A particle sits in the anharmonic well $V(x)=x^2/2+gx^4$, with $g=0.2$ and energies in units of $\hbar\omega$. Its perturbation series diverges, but Padé approximants (ratios of polynomials built from the series coefficients) enclose the ground energy $E$ between lower and upper bounds that tighten with the order $N$. Curves A, B and C each solve the Schrödinger equation numerically, using one of the bounds marked in panel (c) as trial energy. Which bound, and of what order, can be recovered from the tails.

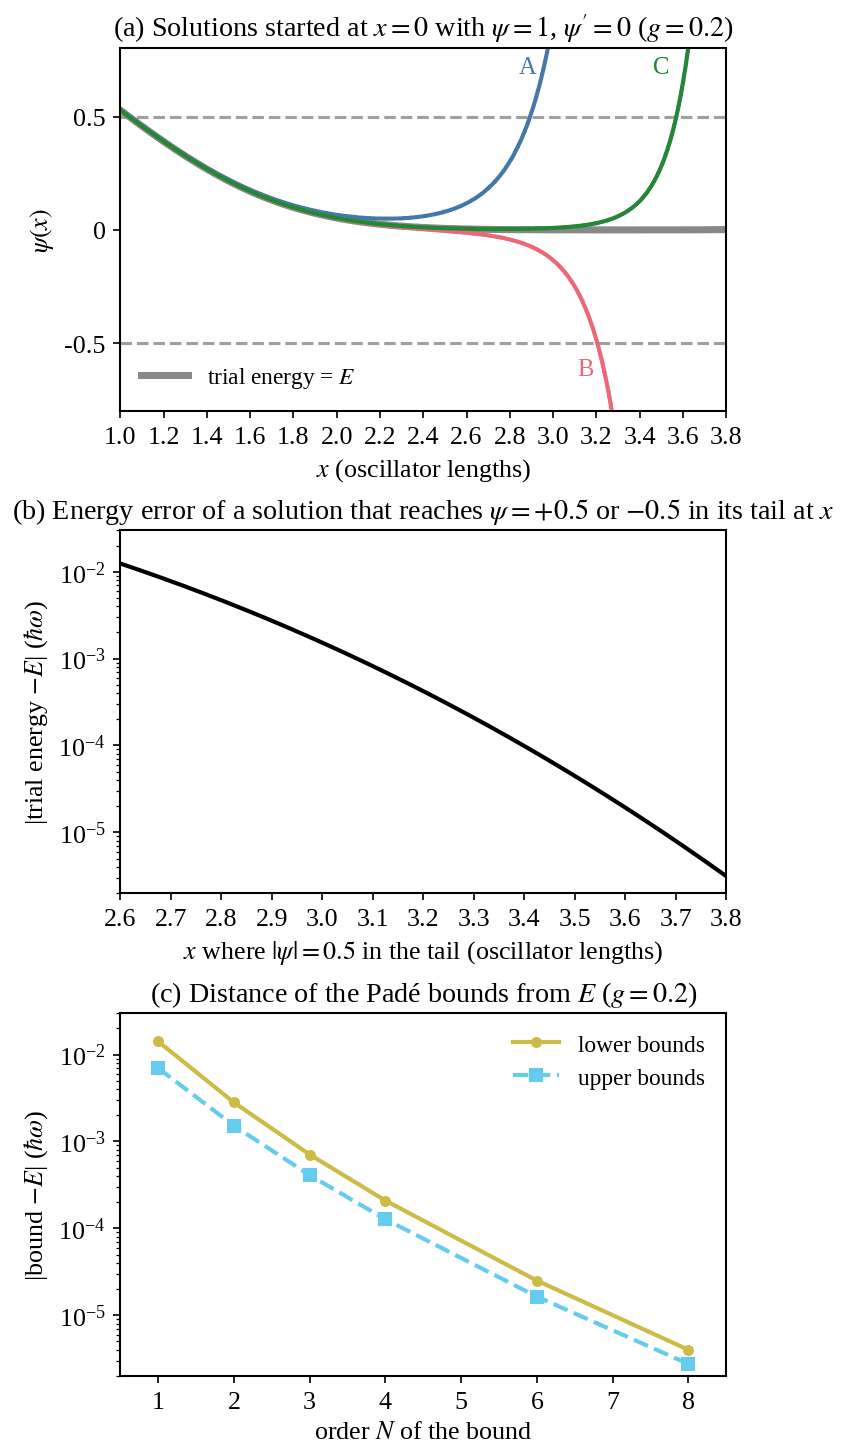

**Panel (a), the ends of A and B.** The equation is $\psi''=2(V-\varepsilon)\psi$, with $\varepsilon$ the trial energy. A lower $\varepsilon$ makes a positive tail curve upward more strongly, so it turns up before reaching zero. A therefore used a lower bound. B cuts through zero and dives: its energy was too high, an upper bound.

**Panel (a), A at the upper dashed line.** The crossing lies near $x=2.9$. For small errors, the departure from the grey curve is proportional to $\varepsilon-E$, so the place where it reaches a fixed size measures the error.

**Panel (b), above $x=2.9$.** The black curve gives an error of about $3\times10^{-3}$. In panel (c), the yellow marker at that height is $N=2$. That is A's hidden order.

**Panel (a), B at the lower dashed line.** The crossing near $x=3.2$ corresponds to an error of about $4\times10^{-4}$. Among the blue squares, this selects $N=3$.

**Panel (b), from $x=3.4$ to the right edge.** The error falls from about $1\times10^{-4}$ to $3\times10^{-6}$, a logarithmic rate of $\ln(33)/0.4\approx8.8$ per oscillator length. The barrier explains it. Under the barrier, the unwanted solution grows at roughly $\kappa=\sqrt{2(V-E)}$. At $x=3.6$, with $E\approx0.60$, this is $\sqrt{2(40.07-0.60)}\approx8.9$. Further left $V$ is lower and $\kappa$ smaller, which is why the black line is less steep there.

**Panel (a), C at the upper dashed line.** Take this crossing through (b) to (c) yourself. A slip of 0.05 in $x$ changes the inferred error by a factor of about $e^{0.44}\approx1.5$, as much as separates the yellow and blue markers at the order you will find. Position alone could thus confuse the two families, but C's upward turn decides between them. Within its own family, the nearest drawn marker differs by a factor of at least six, so the order survives an imperfect reading.